# Tip deflection of a resist line between unequal rinse-filled spaces

A resist line with a narrow rinse-filled space on one side and a wide one on the other is pulled toward the narrow space. The derivation has two parts: capillarity gives the net pressure on the line, and beam theory turns this pressure into a displacement of the top.

## 1. Geometry, conventions and premises

The line has a rectangular cross-section of width $W$ and height $H$. The coordinate $z$ runs upward from the substrate, $y$ runs along the line, and $x$ runs across it from its mid-plane toward the narrower space. The spaces have widths $S_1<S_2$, so the space $S_1$ lies on the side $x>0$. The displacement $u(z)$ of the mid-plane is counted positive toward $S_1$.

The rinse has surface tension $\gamma$. Its contact angle $\theta$ is measured through the liquid, is the same on all sidewalls, and satisfies $0\le\theta<90^\circ$. The resist is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$.

The premises are:

1. **Filling.** Both spaces are filled to the top: the liquid surfaces meet the sidewalls at $z=H$ and do not touch the floor.
2. **Pressure.** The liquid is at rest in each space, and its weight is left out. Each space therefore has one uniform liquid pressure. No liquid passes between the two spaces, so their pressures can differ.
3. **Long line.** Nothing varies along $y$, and the strain along $y$ is zero.
4. **Beam.** Cross-sections stay plane and normal to the bent mid-plane. The stress $\sigma_x$ is left out of the relation between bending stress and bending strain.
5. **Foot.** The line is clamped to a rigid substrate: $u(0)=0$ and $u'(0)=0$.
6. **Small deflection.** Slopes are small, and all loads are evaluated on the undeformed geometry.

All forces and moments below are taken per unit length along $y$.

## 2. Liquid pressure in one space

Consider the liquid surface across a space of width $S$. Let $p_0$ be the ambient gas pressure and $p_\ell$ the liquid pressure just below the surface.

Three vertical forces act on this surface:

- The gas pushes it down with $p_0S$.
- The liquid pushes it up with $p_\ell S$.
- At each wall the surface is held by a tension $\gamma$ directed along its tangent. This tangent makes the angle $\theta$ with the vertical wall, so the two walls together pull up with $2\gamma\cos\theta$.

The projected width $S$ appears in the pressure terms because the vertical force of a uniform pressure on a curved surface equals the pressure times the horizontal projection. The surface has no weight in this model, so the forces balance:

$$
p_\ell S-p_0S+2\gamma\cos\theta=0 .
$$

The liquid pressure therefore lies below ambient by the suction

$$
\Delta(S)=p_0-p_\ell=\frac{2\gamma\cos\theta}{S}.
$$

The shape of the surface gives the condition for premise 1. A uniform pressure difference and no curvature along $y$ make the surface a circular arc of radius $R$. The Young–Laplace law $\Delta=\gamma/R$ gives

$$
R=\frac{S}{2\cos\theta}.
$$

The centre of the arc lies above the liquid. The lowest point of the arc is $R$ below the centre, while the contact lines are $R\sin\theta$ below it. The middle of the surface thus sags below the line tops by

$$
h_s=R(1-\sin\theta)=\frac{S(1-\sin\theta)}{2\cos\theta}.
$$

Since $h_s$ is proportional to $S$, both surfaces stay clear of the floor if $h_s(S_2)<H$.

## 3. Net load on the line

The liquid in $S_1$ pushes on the face $x=+W/2$ in the negative $x$ direction, with pressure $p_0-\Delta(S_1)$. The liquid in $S_2$ pushes on the face $x=-W/2$ in the positive $x$ direction, with pressure $p_0-\Delta(S_2)$. Their sum, positive toward $S_1$, is

$$
p=\bigl[p_0-\Delta(S_2)\bigr]-\bigl[p_0-\Delta(S_1)\bigr]
=\Delta(S_1)-\Delta(S_2).
$$

The ambient pressure cancels, and inserting the suction gives

$$
\boxed{\,p=2\gamma\cos\theta\left(\frac1{S_1}-\frac1{S_2}\right)\,}
$$

Because $S_1<S_2$ and $\cos\theta>0$, this pressure is positive. The load points toward the narrower space. It acts on the whole height $0<z<H$, because both sidewalls are wetted up to the top.

The liquid surfaces also pull on the top edges of the line. With components in the order $(x,z)$, the two forces are

$$
\text{at }x=+\tfrac W2:\ (\gamma\sin\theta,\,-\gamma\cos\theta),
\qquad
\text{at }x=-\tfrac W2:\ (-\gamma\sin\theta,\,-\gamma\cos\theta).
$$

The horizontal components cancel. The vertical components are equal and sit at equal distances from the mid-plane, so their moments about it cancel too. What remains is an axial force $2\gamma\cos\theta$ directed down the mid-plane. On the undeformed geometry of premise 6 it has no lever arm and causes no bending. The two sidewalls carry the same resist–liquid interface, so their surface stresses also have no resultant moment about the mid-plane.

The bending load is therefore the uniform pressure $p$.

## 4. Bending stiffness of a long line

Bending produces a stress $\sigma_z$ along the height of the line. Premise 3 forbids strain along $y$, which requires a stress $\sigma_y$. With $\sigma_x$ left out, Hooke's law reads

$$
\varepsilon_y=\frac{\sigma_y-\nu\sigma_z}{E}=0,
\qquad
\varepsilon_z=\frac{\sigma_z-\nu\sigma_y}{E}.
$$

The first equation gives $\sigma_y=\nu\sigma_z$. Inserting this into the second gives

$$
\varepsilon_z=\frac{1-\nu^2}{E}\,\sigma_z,
\qquad\text{so}\qquad
\sigma_z=E'\varepsilon_z,\quad E'=\frac{E}{1-\nu^2}.
$$

When the mid-plane has slope $u'$, a plane cross-section turns by the same small angle. A fibre at distance $x$ from the mid-plane then moves by $-xu'$ along $z$. Its strain is the derivative of this displacement:

$$
\varepsilon_z=-x\,u''(z),\qquad \sigma_z=-E'x\,u''(z).
$$

The fibres on the side toward which the line bends are compressed.

Now cut the line at height $z$ and balance moments on the part above the cut. The load on a strip $ds$ at height $s$ is $p\,ds$, with lever arm $s-z$. The stresses on the cut contribute $\int x\sigma_z\,dx$ in the same sense of rotation. Equilibrium requires

$$
\int_z^H p(s-z)\,ds+\int_{-W/2}^{W/2}x\sigma_z\,dx=0 .
$$

The two integrals are

$$
\int_z^H p(s-z)\,ds=\frac{p(H-z)^2}{2},
\qquad
\int_{-W/2}^{W/2}x\sigma_z\,dx=-E'u''\int_{-W/2}^{W/2}x^2dx=-E'\frac{W^3}{12}\,u'' .
$$

With the bending stiffness per unit length

$$
B=\frac{E'W^3}{12}=\frac{EW^3}{12(1-\nu^2)},
$$

the moment balance becomes

$$
B\,u''(z)=\frac{p(H-z)^2}{2}.
$$

## 5. Deflected shape and tip displacement

Integrate once from the foot, where $u'(0)=0$:

$$
u'(z)=\frac{p}{2B}\int_0^z(H-s)^2ds
=\frac{p}{6B}\left[H^3-(H-z)^3\right].
$$

Integrate again, with $u(0)=0$:

$$
u(z)=\frac{p}{6B}\left[H^3z+\frac{(H-z)^4-H^4}{4}\right].
$$

Expanding the fourth power cancels the terms in $H^4$ and $H^3z$, which leaves

$$
u(z)=\frac{p\,z^2\left(6H^2-4Hz+z^2\right)}{24B}.
$$

At the top, $z=H$, the bracket equals $3H^2$. The tip displacement $\delta=u(H)$ is therefore

$$
\delta=\frac{pH^4}{8B}.
$$

Inserting $B$ gives the result:

$$
\boxed{\,\delta=\frac{3\,pH^4(1-\nu^2)}{2EW^3}
=\frac{3\gamma\cos\theta\,H^4(1-\nu^2)}{EW^3}\left(\frac1{S_1}-\frac1{S_2}\right)\,}
$$

The tip moves toward the narrower space, since $\delta>0$.

**Check by the unit-load theorem.** For a linearly elastic beam, the tip displacement equals the integral of the actual moment times the moment of a unit tip force, divided by the stiffness. A unit force at the tip produces the moment $H-z$. Hence

$$
\delta=\int_0^H\frac{1}{B}\,\frac{p(H-z)^2}{2}\,(H-z)\,dz=\frac{pH^4}{8B},
$$

in agreement with the double integration.

## 6. What the result says about a layout

**Height and width.** At fixed spaces and material, doubling $H$ multiplies $\delta$ by 16. Halving $W$ multiplies it by 8. For a permitted tip displacement $\delta_{\max}$, solving the result for the height gives

$$
H_{\max}=\left[\frac{2EW^3\,\delta_{\max}}{3p(1-\nu^2)}\right]^{1/4}.
$$

**Misplaced line.** Suppose a line should stand midway between its neighbours, with spaces $S$ on both sides, but is shifted by $d<S$. Then $S_1=S-d$ and $S_2=S+d$. The difference of reciprocals is $2d/(S^2-d^2)$, so

$$
p=\frac{4\gamma\cos\theta\,d}{S^2-d^2},
\qquad
\delta=\frac{6\gamma\cos\theta\,H^4(1-\nu^2)}{EW^3}\,\frac{d}{S^2-d^2}.
$$

A centred line has $d=0$ and no net load. For a shifted line, the capillary displacement has the same direction as the placement error and adds to it.

## 7. Tests for small deflection

Three quantities are checked here for smallness: the slope, the bending strain and the effect of the gap change on the pressure.

**Slope.** Setting $z=H$ in $u'(z)$ gives the largest slope of the line:

$$
u'(H)=\frac{pH^3}{6B}=\frac{4\delta}{3H}.
$$

**Strain.** The bending strain has its largest magnitude at the foot, on the two sidewalls. There $|x|=W/2$ and $u''(0)=pH^2/(2B)$, so

$$
\varepsilon_{\max}=\frac W2\,\frac{pH^2}{2B}=\frac{2W\delta}{H^2}.
$$

**Change of the gaps.** Consider a periodic pattern of equal lines whose spaces alternate between $S_1$ and $S_2$. The two lines beside each narrow space bend toward each other. At the top, the narrow gap becomes $S_1-2\delta$ and the wide gap becomes $S_2+2\delta$. Keep the angle between liquid surface and vertical at $\theta$, so that the change of gap width is examined by itself. To first order in $\delta$, the difference of reciprocals changes by

$$
\left(\frac1{S_1-2\delta}-\frac1{S_2+2\delta}\right)-\left(\frac1{S_1}-\frac1{S_2}\right)
\approx 2\delta\left(\frac1{S_1^2}+\frac1{S_2^2}\right).
$$

Dividing by the original difference gives the relative change of pressure:

$$
\kappa=2\delta\,\frac{S_1^2+S_2^2}{S_1S_2(S_2-S_1)}.
$$

Inserting $\delta$ removes the difference $S_2-S_1$ from the denominator:

$$
\kappa=\frac{6\gamma\cos\theta\,H^4(1-\nu^2)}{EW^3}\left(\frac1{S_1^2}+\frac1{S_2^2}\right).
$$

Thus $\kappa$ does not vanish when the two spaces become nearly equal. A small $\delta$ caused by nearly equal spaces does not by itself prove that the gap change can be ignored. The ratio $\kappa$ has to be calculated separately.

## 8. Numerical illustration: model of a PMMA line in isopropanol

Take a periodic pattern of electron-beam-written lines with alternating spaces, rinsed in isopropanol. The material parameters are assumed round values for a model resist and a model rinse. The results therefore belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Line width $W$ | 40 nm | given |
| Line height $H$ | 120 nm | given |
| Narrow space $S_1$ | 50 nm | given |
| Wide space $S_2$ | 100 nm | given |
| Surface tension $\gamma$ | 0.02 N/m | assumed |
| Contact angle $\theta$ | 20° | assumed |
| Young's modulus $E$ | 3 GPa | assumed |
| Poisson's ratio $\nu$ | 0.35 | assumed |

**Filling.** The liquid surface in the wide space sags by $h_s=$ 35.0 nm. This is less than the line height, so neither surface touches the floor.

**Pressure.** The suctions in the two spaces are

- $\Delta(S_1)=$ 0.752 MPa in the narrow space,
- $\Delta(S_2)=$ 0.376 MPa in the wide space.

Their difference is the net pressure on the line, $p=$ 0.376 MPa, directed toward the narrow space.

**Stiffness.** The plane-strain modulus is $E'=$ 3.42 GPa. The tip displacement follows as

$$
\delta=\frac{3pH^4}{2E'W^3},
$$

which gives $\delta=$ 0.534 nm.

**Tests.** The largest slope is 0.00594 rad, and the largest bending strain is 0.297 %. The gap change alters the pressure by $\kappa=$ 5.34 % to first order. All three quantities are below one tenth.

Inserting $\delta$ into $\kappa$ removed the difference $S_2-S_1$ from the denominator, so $\kappa$ does not vanish for nearly equal spaces. The plot shows this first-order pressure change and the relative narrowing $2\delta/S_1$ of the narrow gap at the top against $S_2$, with $S_1=$ 50 nm and the other values of the table held fixed. As $S_2$ approaches $S_1$, the narrowing tends to zero while $\kappa$ rises.

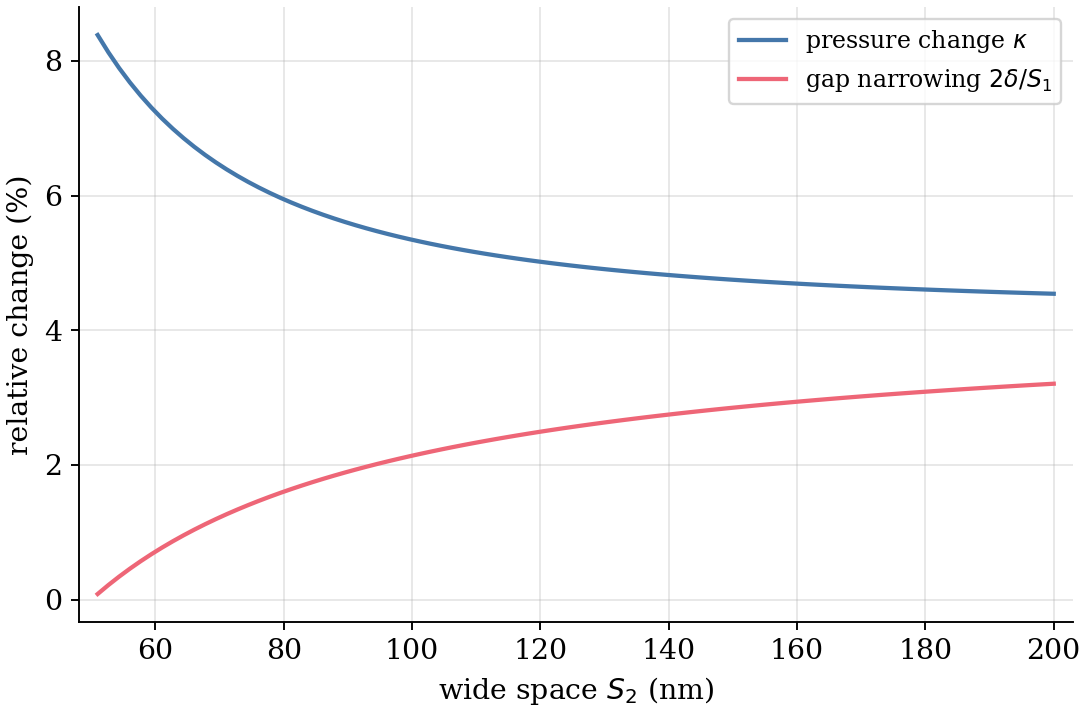

Each line top in the model therefore moves by 0.534 nm toward its narrow space. Since both neighbours of that space move inward, its opening at the top shrinks from 50 nm to 48.9 nm.